# Thermal mismatch at a tin twin boundary: response to changed conditions

## Question

A bicrystal of pure tin consists of grain 1 and its $\{301\}$ deformation twin, grain 2. Grain 2 is the mirror image of grain 1 in the twin plane, on which the two are joined coherently. The bicrystal is cooled uniformly by 100 K.

Treat β-Sn as a model tetragonal crystal with an assumed axial ratio $r=c_0/a_0$ of 0.55. The assumed expansion coefficients are $\alpha_a$ = 1.5 × 10⁻⁵ K⁻¹ normal to the c axis and $\alpha_c$ = 3.0 × 10⁻⁵ K⁻¹ along it. All numerical results belong to this model.

Find the in-plane strain mismatch at the boundary and the change of shape of the bicrystal. Then predict the sign and size of the effect of each change below, first by reasoning and then by calculation. Each change is made singly, starting from this reference case.

- **(a)** The cooling is doubled, or is replaced by heating of the same size.
- **(b)** $\alpha_a$ is raised to an assumed 2.0 × 10⁻⁵ K⁻¹.
- **(c)** The twin is a reflection twin on $\{101\}$.
- **(d)** Both lattices keep their orientations, but the boundary is tilted by $\varphi$ = 10° about the line normal to both c axes.
- **(e)** The boundary is tilted by the same angle about the projection of the c axes on the twin plane.
- **(f)** Grain 2 is twisted by $\psi$ = 10° about the boundary normal.
- **(g)** Grain 2 is replaced by a grain whose c axis lies along the boundary normal.

Finally, give the stress in a layer of grain 2 on a half-space of grain 1. For this purpose take the layer to be elastically isotropic, with an assumed Young's modulus $E$ of 50 GPa and an assumed Poisson ratio $\nu$ of 0.3.

## Solution

### Premises and conventions

The boundary is flat and does not slide or open. The bicrystal is free of stress before the temperature changes and carries no external load. The expansion coefficients are constant, there is no plastic flow, and strains and rotations are kept to first order.

The change $\Delta T$ is the final minus the initial temperature, so it is negative for cooling. Extension and tension count as positive. The unit normal $\mathbf n$ of the boundary points into grain 2, and every difference is taken as grain 2 minus grain 1. Vectors are columns, and $\mathsf I$ is the unit tensor.

### Mismatch at a general boundary

The fourfold axis makes the expansion equal in all directions normal to it. A free grain $i$ with unit vector $\mathbf c_i$ along its c axis therefore takes the strain

$$\varepsilon_i=\alpha_a\Delta T\,\mathsf I+\delta\,\mathbf c_i\mathbf c_i^{\mathsf T},\qquad \delta=(\alpha_c-\alpha_a)\Delta T. \tag{1}$$

In the reference case $\delta$ = −0.150 %. The strain along a unit vector $\mathbf t$ is $\alpha_a\Delta T+\delta(\mathbf c_i\cdot\mathbf t)^2$. Since $\delta<0$, this gives the **sign rule**: on cooling, the grain whose c axis is more nearly parallel to $\mathbf t$ contracts more along $\mathbf t$.

The isotropic term cancels in the difference $\mathsf D=\varepsilon_2-\varepsilon_1$. Let $\mathsf P=\mathsf I-\mathbf n\mathbf n^{\mathsf T}$ project on the boundary, and let $\mathbf p_i=\mathsf P\mathbf c_i$ be the projected c axes. The in-plane mismatch is

$$\mathsf M=\mathsf P\mathsf D\mathsf P=\delta\left(\mathbf p_2\mathbf p_2^{\mathsf T}-\mathbf p_1\mathbf p_1^{\mathsf T}\right). \tag{2}$$

A positive component along $\mathbf t$ means that free grain 2 would end up longer than free grain 1 in that direction.

The condition $\mathsf M=0$ is necessary and sufficient for the grains to stay joined without stress. Unstressed grains can differ by a small rigid rotation, an antisymmetric tensor $\mathsf W$. Continuity of displacement requires $(\mathsf D+\mathsf W)\mathbf t=0$ for every $\mathbf t$ in the boundary. Then $\mathsf P(\mathsf D+\mathsf W)\mathsf P=0$, and the symmetric part of this equation is $\mathsf M=0$.

Conversely, with $\mathbf b=2\mathsf D\mathbf n-(\mathbf n\cdot\mathsf D\mathbf n)\mathbf n$, any symmetric $\mathsf D$ can be written as

$$\mathsf D=\mathsf M+\tfrac12\left(\mathbf b\mathbf n^{\mathsf T}+\mathbf n\mathbf b^{\mathsf T}\right). \tag{3}$$

If $\mathsf M=0$, the choice $\mathsf W=\tfrac12(\mathbf b\mathbf n^{\mathsf T}-\mathbf n\mathbf b^{\mathsf T})$ gives $\mathsf D+\mathsf W=\mathbf b\mathbf n^{\mathsf T}$, which vanishes on every in-plane vector.

Let $s_i=|\mathbf p_i|$, and let $\psi$ be the angle from $\mathbf p_1$ to $\mathbf p_2$. As a two-dimensional tensor, $\mathsf M$ has trace $\delta(s_2^2-s_1^2)$ and determinant $-\delta^2s_1^2s_2^2\sin^2\psi$. Its principal values are

$$m_\pm=\frac{\delta}{2}\left(s_2^2-s_1^2\right)\pm\frac{|\delta|}{2}\sqrt{\left(s_2^2-s_1^2\right)^2+4s_1^2s_2^2\sin^2\psi}. \tag{4}$$

For $\delta\ne0$, equation (2) vanishes when $\mathbf p_2=\pm\mathbf p_1$ and in no other case. Because the $\mathbf c_i$ are unit vectors, their normal components then have equal magnitude. A boundary is thus free of mismatch if the two c axes, regarded as lines, are parallel or are mirror images in the boundary. Every other pair of axes gives a mismatch.

### Reference case

Choose right-handed unit vectors $\mathbf e_1,\mathbf e_2,\mathbf n$ with $\mathbf e_1$ along $\mathbf p_1$. In crystal axes the normal of a plane $(h0l)$ is parallel to $(h/a_0,\,0,\,l/c_0)$. Its angle $\theta$ to the c axis obeys $\tan\theta=hr/l$, which for $(301)$ gives $\theta$ = 58.8°. Reflection reverses the normal component of the axis:

$$\mathbf c_1=\sin\theta\,\mathbf e_1+\cos\theta\,\mathbf n,\qquad \mathbf c_2=\sin\theta\,\mathbf e_1-\cos\theta\,\mathbf n. \tag{5}$$

The projections coincide, so **the mismatch is zero**. Both grains have the in-plane strains

$$\varepsilon_{11}=(\alpha_a\cos^2\theta+\alpha_c\sin^2\theta)\Delta T,\qquad \varepsilon_{22}=\alpha_a\Delta T,\qquad \varepsilon_{12}=0. \tag{6}$$

The first two are −0.260 % and −0.150 %.

The full strain tensors still differ. Equations (1) and (5) give

$$\mathsf D=-\delta\sin2\theta\left(\mathbf e_1\mathbf n^{\mathsf T}+\mathbf n\mathbf e_1^{\mathsf T}\right),\qquad \mathbf b=\gamma\,\mathbf e_1,\qquad \gamma=-2\delta\sin2\theta. \tag{7}$$

A material line that crossed the boundary along $\mathbf n$ acquires a kink of angle $\gamma$ = 0.00266 rad. For positive $\gamma$, its part in grain 2 turns toward $\mathbf e_1$ relative to its part in grain 1. Half of the kink comes from $\mathsf D$, and half from the rigid rotation $\mathsf W$ through $\gamma/2$ about $\mathbf e_2$.

The lattice geometry checks this result. Cooling multiplies $r$, and hence $\tan\theta$, by $1+\delta$ to first order, so $\theta$ changes by $\delta\sin\theta\cos\theta$. The angle $\pi-2\theta$ between the c axes then changes by $-\delta\sin2\theta=\gamma/2$. It opens by 0.00133 rad, as the rotation $\mathsf W$ requires.

### (a) Doubled cooling, or heating

**Reasoning.** The equality $\mathbf p_1=\mathbf p_2$ follows from the reflection and does not involve the temperature. The mismatch should remain zero. The kink is proportional to $\Delta T$, so it should double with the cooling and reverse on heating.

**Calculation.** Equation (2) gives $\mathsf M=0$ in both cases. Equation (7) gives $\gamma$ = 0.00532 rad for doubled cooling and $\gamma$ = −0.00266 rad for heating.

### (b) Larger expansion normal to the c axis

**Reasoning.** Both grains contract more within the boundary, but by the same amount, so no mismatch arises. The kink depends on $\alpha_c-\alpha_a$. Raising $\alpha_a$ toward $\alpha_c$ should therefore reduce the kink, although the contraction grows.

**Calculation.** From equation (6), $\varepsilon_{11}$ becomes −0.273 % and $\varepsilon_{22}$ becomes −0.200 % in both grains. The parameter $\delta$ becomes −0.100 %. The kink falls to 0.00177 rad, which is 2/3 of its reference value.

### (c) Twin on {101}

**Reasoning.** Equation (5) holds for a reflection twin with any $\theta$, so the mismatch stays zero. With $q=\tan\theta$, the kink is proportional to $\sin2\theta=2/(q+1/q)$. This function is unchanged when $q$ is replaced by $1/q$, and it decreases for $q>1$.

The $\{301\}$ twin has $q=3r$ = 1.65. The $\{101\}$ twin has $q=r$, which is equivalent to $1/r$ = 1.82. The second number is the larger, so the kink should keep its sign and become smaller.

**Calculation.** Now $\theta$ = 28.8° and $\gamma$ = 0.00253 rad. The kink is reduced by 4.7 %, and $\mathsf M=0$.

### (d) Boundary tilted about $\mathbf e_2$

**Reasoning.** The boundary now contains $\mathbf e_2$ and $\mathbf t=\cos\varphi\,\mathbf e_1+\sin\varphi\,\mathbf n$, where $\mathbf n$ still denotes the normal of the twin plane. Both c axes are normal to $\mathbf e_2$, so no mismatch appears along it. The direction $\mathbf t$ has turned toward $\mathbf c_1$ and away from $\mathbf c_2$. By the sign rule grain 1 contracts more along $\mathbf t$. The mismatch should be uniaxial, positive and of first order in $\varphi$.

**Calculation.** The projections on $\mathbf t$ are $\sin(\theta+\varphi)$ for grain 1 and $\sin(\theta-\varphi)$ for grain 2. Hence

$$M_{tt}=\delta\left[\sin^2(\theta-\varphi)-\sin^2(\theta+\varphi)\right]=-\delta\sin2\theta\,\sin2\varphi. \tag{8}$$

This gives $m_+$ = 0.0455 % and $m_-=0$. A tilt in the opposite sense reverses the sign. The twin orientation of the lattices is thus insufficient by itself for compatibility: the plane of the boundary matters too.

The mismatch (8) reaches its maximum $\gamma/2$ at $\varphi=\pi/4$ and returns to zero at $\varphi=\pi/2$. There the boundary is normal to $\mathbf e_1$, and reflection in it takes $\mathbf c_1$ into $-\mathbf c_2$, so the mirror condition is met again.

### (e) Boundary tilted about $\mathbf e_1$

**Reasoning.** The boundary contains $\mathbf e_1$ and $\mathbf t=\cos\varphi\,\mathbf e_2+\sin\varphi\,\mathbf n$. The projected axes keep equal lengths but swing to opposite sides of $\mathbf e_1$. The trace of $\mathsf M$ is then zero, and the mismatch should be a pure shear. Since $\mathbf p_1$ swings toward $+\mathbf t$, the positive principal value should lie along $\mathbf e_1+\mathbf t$.

**Calculation.** In the basis $(\mathbf e_1,\mathbf t)$ the projections are $(\sin\theta,\ \pm\cos\theta\sin\varphi)$, with the upper sign for grain 1. The diagonal components of equation (2) vanish, and

$$M_{1t}=-\delta\sin2\theta\,\sin\varphi,\qquad m_\pm=\pm|\delta|\sin2\theta\,\sin\varphi. \tag{9}$$

The principal values are ±0.0231 %. As $M_{1t}>0$, the positive one lies along $\mathbf e_1+\mathbf t$. Its ratio to the result of (d) is $1/(2\cos\varphi)$ = 0.508.

### (f) Grain 2 twisted about the normal

**Reasoning.** The twist turns $\mathbf p_2$ from $\mathbf e_1$ toward $\mathbf e_2$ without changing its length, so the mismatch should again be a pure shear. Grain 2 now contracts less along the diagonal from which its c axis has turned away. The positive principal value should lie near $\mathbf e_1-\mathbf e_2$.

**Calculation.** With $s_1=s_2=\sin\theta$, equation (4) gives

$$m_\pm=\pm|\delta|\sin^2\theta\,\sin\psi, \tag{10}$$

or ±0.0190 %. Along an in-plane direction at angle $\omega$ from $\mathbf e_1$, the mismatch is

$$\delta\sin^2\theta\left[\cos^2(\omega-\psi)-\cos^2\omega\right]=\delta\sin^2\theta\,\sin\psi\,\sin(2\omega-\psi).$$

For $\delta<0$ it is greatest at $\omega=\psi/2-\pi/4$, here -40°. For equal angles of twist and tilt, the ratio of (10) to (9) is $\tfrac12\tan\theta$ = 0.825. The twist therefore gives the smallest principal mismatch of the three rotations.

The mismatch of tilt (d) rises fastest, peaks at $\gamma/2$ = 0.133 % and returns to zero at a right angle, while those of tilt (e) and twist (f) grow throughout, to $\gamma/2$ and 0.110 % respectively. The curves show $m_+$ from equations (8) to (10) against the angle of rotation, for the $\{301\}$ twin cooled by 100 K. The order found at 10°, marked by the vertical line, thus fails at large angles, where (d) falls below both of the others.

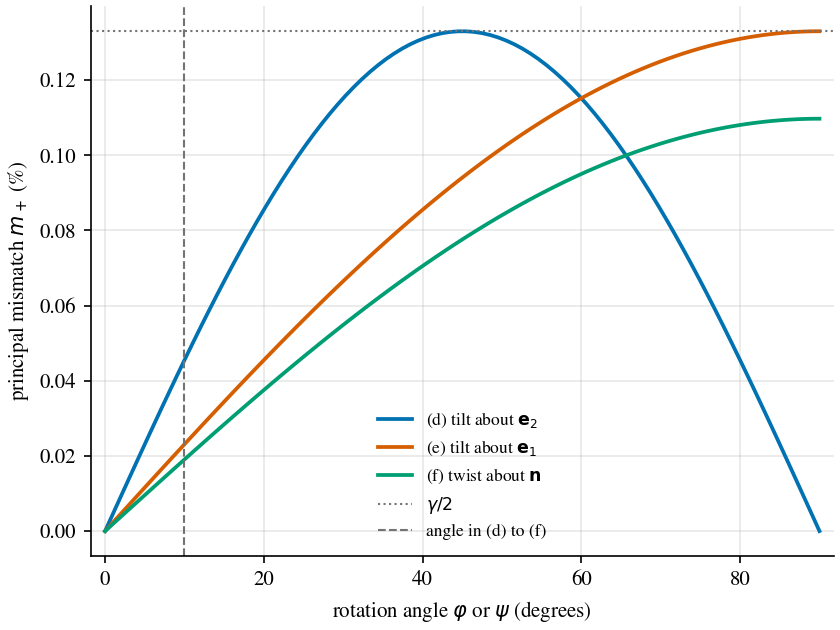

### (g) A neighbour with its c axis along the normal

**Reasoning.** Grain 2 now contracts with the smaller coefficient $\alpha_a$ in every direction of the boundary. Grain 1 matches it along $\mathbf e_2$ and contracts more along $\mathbf e_1$. The mismatch should be uniaxial and positive. Because $\mathbf p_2=0$, nothing cancels the term of grain 1 in equation (2).

**Calculation.** Equation (2) gives

$$\mathsf M=-\delta\sin^2\theta\;\mathbf e_1\mathbf e_1^{\mathsf T}, \tag{11}$$

so $m_+$ = 0.110 % and $m_-=0$.

For any boundary, the mismatch along $\mathbf t$ is $\delta[(\mathbf c_2\cdot\mathbf t)^2-(\mathbf c_1\cdot\mathbf t)^2]$. Each square lies between 0 and 1, so $|m_\pm|\le|\delta|$. The present boundary reaches 73 % of this bound.

### Stress in a layer of grain 2

Let the layer be parallel to the boundary and laterally unbounded, with a free upper face. The half-space keeps its free thermal strain and imposes its in-plane part on the layer. The layer is then in plane stress with in-plane elastic strain $-\mathsf M$. Along the principal directions belonging to $m_+$ and $m_-$, Hooke's law gives

$$\sigma_\pm=-\frac{E}{1-\nu^2}\left(m_\pm+\nu\,m_\mp\right). \tag{12}$$

| Case | $m_+$ (%) | $m_-$ (%) | $\sigma_+$ (MPa) | $\sigma_-$ (MPa) |
|---|---|---|---|---|
| Reference, (a), (b), (c) | 0 | 0 | 0 | 0 |
| (d) tilt about $\mathbf e_2$ | 0.0455 | 0 | −25.0 | −7.50 |
| (e) tilt about $\mathbf e_1$ | 0.0231 | −0.0231 | −8.88 | 8.88 |
| (f) twist about $\mathbf n$ | 0.0190 | −0.0190 | −7.33 | 7.33 |
| (g) c axis along $\mathbf n$ | 0.110 | 0 | −60.3 | −18.1 |

Changes (a) to (c) preserve the mirror relation across the boundary, so they alter the kink and leave the stress zero. Changes (d) to (g) break that relation. In (d) and (g) the layer is compressed in both principal directions, while in (e) and (f) it carries equal compression and tension at right angles.

At fixed geometry the mismatch and the stress are proportional to $\delta$. Doubling the cooling doubles every entry of the table, the larger $\alpha_a$ of (b) multiplies every entry by 2/3, and heating reverses the mismatch and the stress along each direction.